# Relaxation rate for metal capture by a dislocation array

Parallel line sinks of areal density $\rho$ and capture radius $r_c$ remove a dissolved metal of diffusivity $D$. In the dilute, diffusion-limited case the rate is approximately

$$k_0=\frac{2\pi D\rho}{\ln(R/r_c)-\tfrac34},\qquad R=\frac{1}{\sqrt{\pi\rho}}. \tag{1}$$

The first route below finds (1) from the slowest decay mode. The second finds it from the mean capture time, without solving for any mode.

## The problem behind the formula

**On what relaxes.** The model system is Cu dissolved in a SiGe layer on Si, crossed by straight, misfit-related threading dislocations normal to the layer. After cooling, the layer is held at a fixed temperature. The concentration $c$ of mobile Cu then exceeds the value $c_{\rm eq}$ in equilibrium with the precipitate on the dislocations. Each dislocation holds $c=c_{\rm eq}$ on a cylinder of radius $r_c$, which is the meaning of "diffusion-limited". The quantity that relaxes is the excess $u=c-c_{\rm eq}$, and it obeys $\partial u/\partial t=D\nabla^2u$ with constant $D$.

**On $\rho$.** It counts lines per unit area normal to them, and so equals the line length per unit volume. In the model the misfit segments in the interface capture nothing, and neither face of the layer passes Cu. Averaging over the thickness therefore removes the depth coordinate.

**On $R$.** Each line drains an area $1/\rho$. In a square array with the same conditions around every line, symmetry forbids a flux between cells. We replace the cell by a circle of equal area, $\pi R^2=1/\rho$, and keep the zero flux at its rim. "Dilute" means $r_c\ll R$.

**On the notation.** Put

$$s=\frac rR,\quad x=\frac{r_c}{R},\quad \tau=\frac{Dt}{R^2},\quad L=\ln\frac1x,\quad \Lambda=L-\frac34 .$$

The excess, averaged over angle, satisfies

$$\frac{\partial u}{\partial\tau}=-Au,\qquad A=-\frac1s\frac{\partial}{\partial s}\,s\,\frac{\partial}{\partial s},\qquad u\big|_{s=x}=0,\qquad \frac{\partial u}{\partial s}\bigg|_{s=1}=0. \tag{2}$$

Angle brackets denote the mean over the annulus outside the sink,

$$\langle f\rangle=\frac{2}{1-x^2}\int_x^1 f\,s\,ds .$$

For functions that meet both boundary conditions, integration by parts gives $\langle fAg\rangle=\langle f'g'\rangle=\langle gAf\rangle$, where a prime means $d/ds$. Thus $A$ is symmetric and positive.

**On the word "rate".** Problem (2) is of regular Sturm–Liouville type. It has eigenvalues $0<\lambda_1<\lambda_2<\dots$ and a complete orthogonal set of eigenfunctions $\phi_n$. The first has no interior zero and is taken positive. For a uniform initial excess $u_0$, the surviving fraction is

$$S=\frac{\langle u\rangle}{u_0}=\sum_n p_n e^{-\lambda_n\tau},\qquad p_n=\frac{\langle\phi_n\rangle^2}{\langle\phi_n^2\rangle},\qquad \sum_n p_n=1. \tag{3}$$

A sum of exponentials offers two definitions of a rate:

$$k_1=\frac{D\lambda_1}{R^2}=\pi D\rho\,\lambda_1,\qquad \frac1{k_m}=\int_0^\infty S\,dt. \tag{4}$$

The first is the decay rate at late times. The second is the inverse of the mean capture time, because $-dS/dt$ is the distribution of capture times and its first moment is $\int S\,dt$. Both will be shown to approach $k_0$.

## First route: the slowest mode

**On the choice of solution.** With $\lambda=q^2$, the equation $A\phi=\lambda\phi$ is Bessel's equation of order zero in $qs$. The axis lies outside the domain, so $Y_0$ must be kept beside $J_0$. Since $J_0'=-J_1$ and $Y_0'=-Y_1$, the combination

$$\phi(s)=Y_0(qs)\,J_1(q)-J_0(qs)\,Y_1(q)$$

has zero slope at $s=1$. It vanishes at the sink if

$$Y_0(qx)\,J_1(q)=J_0(qx)\,Y_1(q). \tag{5}$$

The positive roots of (5) give all the eigenvalues. For small $q$ we divide by $J_0(qx)J_1(q)$ and compare the ratios $Y_0/J_0$ and $Y_1/J_1$.

**On how many terms to keep.** With Euler's constant $\gamma$, the series are

$$\frac\pi2Y_0(z)=\Big(\ln\frac z2+\gamma\Big)J_0(z)+O(z^2),$$

$$\frac\pi2Y_1(z)=\Big(\ln\frac z2+\gamma\Big)J_1(z)-\frac1z\Big(1+\frac{z^2}{4}-\frac{5z^4}{64}+\dots\Big),$$

$$\frac1{J_1(z)}=\frac2z\Big(1+\frac{z^2}{8}+\frac{z^4}{96}+\dots\Big).$$

The ratio $Y_1/J_1$ begins with $z^{-2}$, so the $z^2$ terms in both brackets contribute to its constant term. The product of the brackets is $1+\tfrac38z^2-\tfrac7{192}z^4+\dots$, and therefore

$$\frac\pi2\frac{Y_1(q)}{J_1(q)}=\ln\frac q2+\gamma-\frac2{q^2}-\frac34+\frac{7q^2}{96}+O(q^4),$$

$$\frac\pi2\frac{Y_0(qx)}{J_0(qx)}=\ln\frac q2+\gamma-L+O(q^2x^2).$$

Of the $3/4$, a part $1/2$ comes from $Y_1$ and a part $1/4$ from $J_1$. Replacing both brackets by 1 would lose the constant altogether.

**On the missing $\gamma$.** The term $\ln(q/2)+\gamma$ is common to the two ratios and cancels when they are subtracted. Equation (5) becomes

$$\frac2{q^2}-\Lambda-\frac{7q^2}{96}+O(q^4)+O(q^2x^2)=0. \tag{6}$$

The logarithm that survives contains the ratio of the two radii and no unknown.

**On whether this is the lowest root.** The terms after $\Lambda$ in (6) form a power series in $q^2$ whose coefficients stay bounded as $x\to0$. There is thus an interval $0<q\le q_*$, independent of $x$, on which $2/q^2$ controls the slope and the left side falls monotonically from $+\infty$. For large enough $\Lambda$ the left side is negative at $q_*$. The interval then contains one root and no other, so this root gives $\lambda_1$. It has $q^2\simeq2/\Lambda$, which justifies the expansion in small $q$.

**On the result and its error.** Inserting $q^2\simeq2/\Lambda$ in the small term of (6) gives

$$\frac2{\lambda_1}=\Lambda+\frac{7}{48\Lambda}+O(\Lambda^{-2}),$$

and by (4)

$$k_1=\frac{2\pi D\rho}{\Lambda}\left[1-\frac{7}{48\Lambda^2}+O(\Lambda^{-3})\right]. \tag{7}$$

The prefactor is (1). The expansion runs in powers of $1/\Lambda$. Keeping the $3/4$ removes the relative error of order $1/\Lambda$ and leaves one of order $1/\Lambda^2$.

## Second route: the mean capture time

**On removing time from the problem.** Start from the uniform excess $u_0$ and define

$$w(s)=\frac1{u_0}\int_0^\infty u(s,\tau)\,d\tau .$$

Integrate (2) over all $\tau$. The left side gives $-u_0$, since the excess finally vanishes. What remains is a Poisson equation,

$$Aw=1,\qquad w(x)=0,\qquad w'(1)=0. \tag{8}$$

No steady state has been assumed in this step. By (4), the mean capture time is $1/k_m=(R^2/D)\langle w\rangle$.

**On the two integrations.** Integrating (8) from $s$ to the rim gives

$$s\,w'(s)=\tfrac12(1-s^2). \tag{9}$$

This is conservation of Cu: the net amount that ever crosses the circle of radius $s$ inward is the excess that started outside it. A second integration, outward from the sink, gives

$$w(s)=\frac12\ln\frac sx-\frac{s^2-x^2}{4}. \tag{10}$$

By (9), $w$ increases across the whole annulus.

**On where the $3/4$ arises here.** The two averages needed are

$$\Big\langle\ln\frac sx\Big\rangle=\frac{L}{1-x^2}-\frac12,\qquad \langle s^2-x^2\rangle=\frac{1-x^2}{2}.$$

Define $F=2\langle w\rangle$. Then

$$F=\frac{L}{1-x^2}-\frac34+\frac{x^2}{4},\qquad k_m=\frac{2\pi D\rho}{F}. \tag{11}$$

Averaging the logarithm supplies $1/2$ of the constant, and the parabola supplies $1/4$. The difference

$$F-\Lambda=x^2\left[\frac{L}{1-x^2}+\frac14\right]$$

is positive and vanishes as $x\to0$. Hence $k_m$ reduces to (1).

**On which concentration the rate multiplies.** Equation (8) also describes the steady profile under a uniform supply of Cu, and $k_m$ is then the supply divided by the mean excess. Dividing by the excess at the rim would replace $F$ by $2w(1)=L-\tfrac12+\tfrac12x^2$, with the constant $1/2$ in place of $3/4$. The dissolved inventory is proportional to the mean, so its rate of loss calls for $3/4$.

**On passing from a mean time to a decay rate.** It remains to show, without using the first route, that $k_m$ and $k_1$ agree. The symmetry of $A$ and (8) give

$$\langle\phi_1\rangle=\langle\phi_1Aw\rangle=\lambda_1\langle\phi_1w\rangle .$$

So $1/\lambda_1$ is the mean of $w$ weighted with $\phi_1$. To compare it with the plain mean, let $h$ solve $Ah=w-\langle w\rangle$ with $h(x)=0$ and $h'(1)=0$. Symmetry now gives $\lambda_1\langle\phi_1h\rangle=\langle\phi_1w\rangle-\langle w\rangle\langle\phi_1\rangle$, that is,

$$\frac1{\lambda_1}-\langle w\rangle=\lambda_1\frac{\langle\phi_1h\rangle}{\langle\phi_1\rangle}. \tag{12}$$

Because $\phi_1$ is positive, the last quotient lies between the least and greatest values of $h$, whatever the shape of $\phi_1$.

**On the range of $h$.** One integration gives

$$s\,h'(s)=\int_s^1\big[w(\sigma)-\langle w\rangle\big]\,\sigma\,d\sigma .$$

This integral vanishes at $s=1$, and also at $s=x$ by the definition of the mean. Since $w$ increases, the integrand is negative near the sink and positive farther out. The integral is therefore non-negative, and $h$ rises from 0 to $H=h(1)$. Divide by $s$, integrate and exchange the order of integration:

$$H=\int_x^1\big[w-\langle w\rangle\big]\,s\ln s\,ds .$$

A constant $-\ln x$ beside $\ln s$ has dropped out, because the bracket has zero mean. As $x\to0$ the bracket tends to $\tfrac12\ln s-\tfrac14s^2+\tfrac38$, so

$$H\to\frac18+\frac1{64}-\frac3{32}=\frac3{64}.$$

**On the resulting bounds.** Equation (12) now reads $0\le1/\lambda_1-F/2\le\lambda_1H$. The left inequality gives $\lambda_1\le2/F$. Using that on the right,

$$F\le\frac{2\pi D\rho}{k_1}\le F+\frac{4H}{F}. \tag{13}$$

As $x\to0$ the width of this interval shrinks as $3/(16\Lambda)$ and $F-\Lambda$ vanishes. This establishes (1) for the late-time rate, constant included. The correction $7/(48\Lambda)$ of the first route lies inside the interval. Since $F>\Lambda$, it also follows that $k_1\le k_m<k_0$ whenever $\Lambda>0$.

## The two routes in numbers

**On the model layer.** Assume a Cu diffusivity of 10⁻⁵ cm²/s, a capture radius of 2 nm and the three threading densities in the table. These are round model parameters, and the results belong to the model. The column $2/\lambda_1=2\pi D\rho/k_1$ comes from the numerical root of (5). The columns on either side of it are the bounds (13).

| $\rho$ (cm⁻²) | $R$ (nm) | $\Lambda$ | $F$ | $2/\lambda_1$ | $F+4H/F$ | $k_1$ (s⁻¹) |
|---|---|---|---|---|---|---|
| 10⁶ | 5640 | 7.195 | 7.195 | 7.215 | 7.221 | 8.71 |
| 10⁸ | 564 | 4.892 | 4.892 | 4.923 | 4.931 | 1280 |
| 10¹⁰ | 56.4 | 2.590 | 2.594 | 2.647 | 2.661 | 2.37 × 10⁵ |

In order of rising density, (1) exceeds $k_1$ by 0.29 %, 0.62 % and 2.2 %.

The numerical $2/\lambda_1$ is compared with the bounds (13) and with the first-route correction $7/(48\Lambda)$ in the figure, as a function of $\rho$ at $r_c$ = 2 nm and with $\Lambda$ subtracted, so that (1) corresponds to zero. The root stays between the bounds and follows $7/(48\Lambda)$ closely in dilute arrays. As $\rho$ falls, the lower bound $F-\Lambda$ vanishes quickly while $2/\lambda_1-\Lambda$ shrinks only as $1/\Lambda$, so $k_m$ approaches (1) much sooner than $k_1$ does.

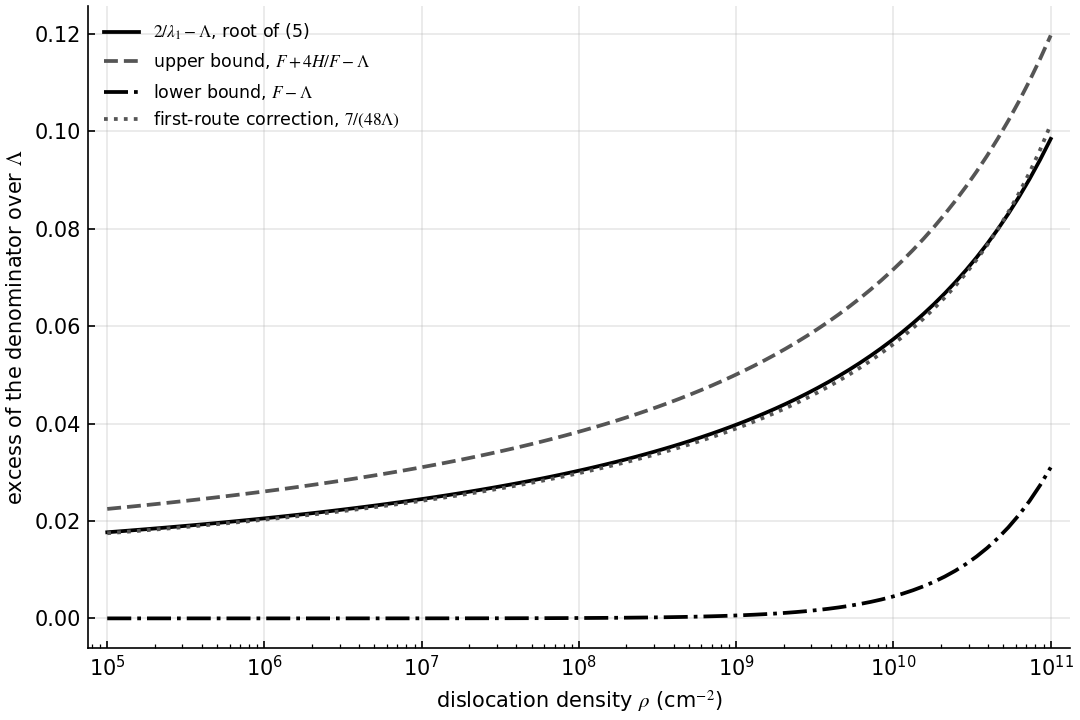

**On using a single exponential.** At the middle density the relaxation time $1/k_1$ is 0.783 ms. The slowest mode carries the weight $p_1$ = 0.9937, and the second root of (5) gives $\lambda_2/\lambda_1$ = 43.2. All weights in (3) are non-negative, so the higher modes together contribute at most $(1-p_1)e^{-\lambda_2\tau}$ to $S$.

## What each route assumes

**Shared by both.** The two routes start from (2) and share its premises:

- Outside the capture cylinders Cu moves by diffusion with constant $D$, without drift in a stress or electric field and without other traps.
- The sinks are straight, parallel and identical, with one to each circular cell.
- Both $r_c$ and $c_{\rm eq}$ are constant, so the sinks neither grow nor saturate.
- The capture cylinder absorbs perfectly.
- The Si substrate and the free surface neither supply nor remove Cu.

Agreement between the routes checks the solution of (2) and leaves these premises untested.

**Particular to the first route.** It needs the separation of variables in the circular cell, and $\Lambda\gg1$ for the expansion of (5). It needs no uniform start. Any initial excess with $\langle u\phi_1\rangle\ne0$ decays at the rate $k_1$ at late times, and this includes every non-negative excess that is not identically zero. The root does not by itself say what share of the Cu follows that rate; this takes the weight of the mode.

**Particular to the second route.** The reading of $1/k_m$ as the mean capture time needs a uniform initial excess. Equations (11) and (13) involve no expansion and hold for $0<x<1$. The bounds rest on the symmetry of $A$ and the positivity of $\phi_1$, and are independent of the initial state. Diluteness enters at the end, in two separate conditions: $F-\Lambda\ll\Lambda$ turns $k_m$ into $k_0$, and $4H/F^2\ll1$ brings $k_1$ close to $k_m$.

**On the premise of perfect absorption.** Let the sink instead take up Cu with a finite velocity $v$, so that $D\,\partial u/\partial r=vu$ at $r_c$. Equation (9) is unchanged, and the new condition adds the constant $(1-x^2)D/(2vr_c)$ to (10). Then

$$k_m=\frac{2\pi D\rho}{F+(1-x^2)\,D/(vr_c)} .$$

In a dilute array, capture is therefore diffusion-limited when $D/(vr_c)\ll\Lambda$.

**On the premise of a circular cell.** The value $3/4$ belongs to the circle, as a square array of spacing $a=\sqrt\pi R$ shows. With coordinates $X,Y$ in units of $a$, let $G$ be the periodic solution of $-\nabla^2G=\delta(X)\delta(Y)-1$ with zero cell mean. A cosine series in $X$ gives, for $0\le Y\le1$,

$$G=\frac12\Big(Y^2-Y+\frac16\Big)+\sum_{m=1}^\infty\frac{\cos(2\pi mX)\,\cosh[\pi m(1-2Y)]}{2\pi m\sinh\pi m}.$$

On $Y=0$ the identity $\sum_m\cos(2\pi mX)/m=-\ln(2\sin\pi X)$, valid for $0<X<1$, isolates the logarithm. Near the origin $G$ is isotropic up to terms of order $X^2+Y^2$. As $x\to0$ it therefore takes a single value $G_c$ on the capture circle, with

$$2\pi G_c=L-b,\qquad b=\ln(2\sqrt\pi)-\frac\pi6-\sum_{m=1}^\infty\frac{\coth\pi m-1}{m}.$$

The time integral of $u/u_0$ is $(a^2/D)(G_c-G)$, since this solves the Poisson equation and vanishes on the sink. In the same limit its mean is $a^2G_c/D$, so

$$k_m=\frac{2\pi D\rho}{L-b}.$$

The sum gives $b$ = 0.7382 in place of $3/4$. At the middle density of the table, this rate for the square array lies 0.24 % below (1).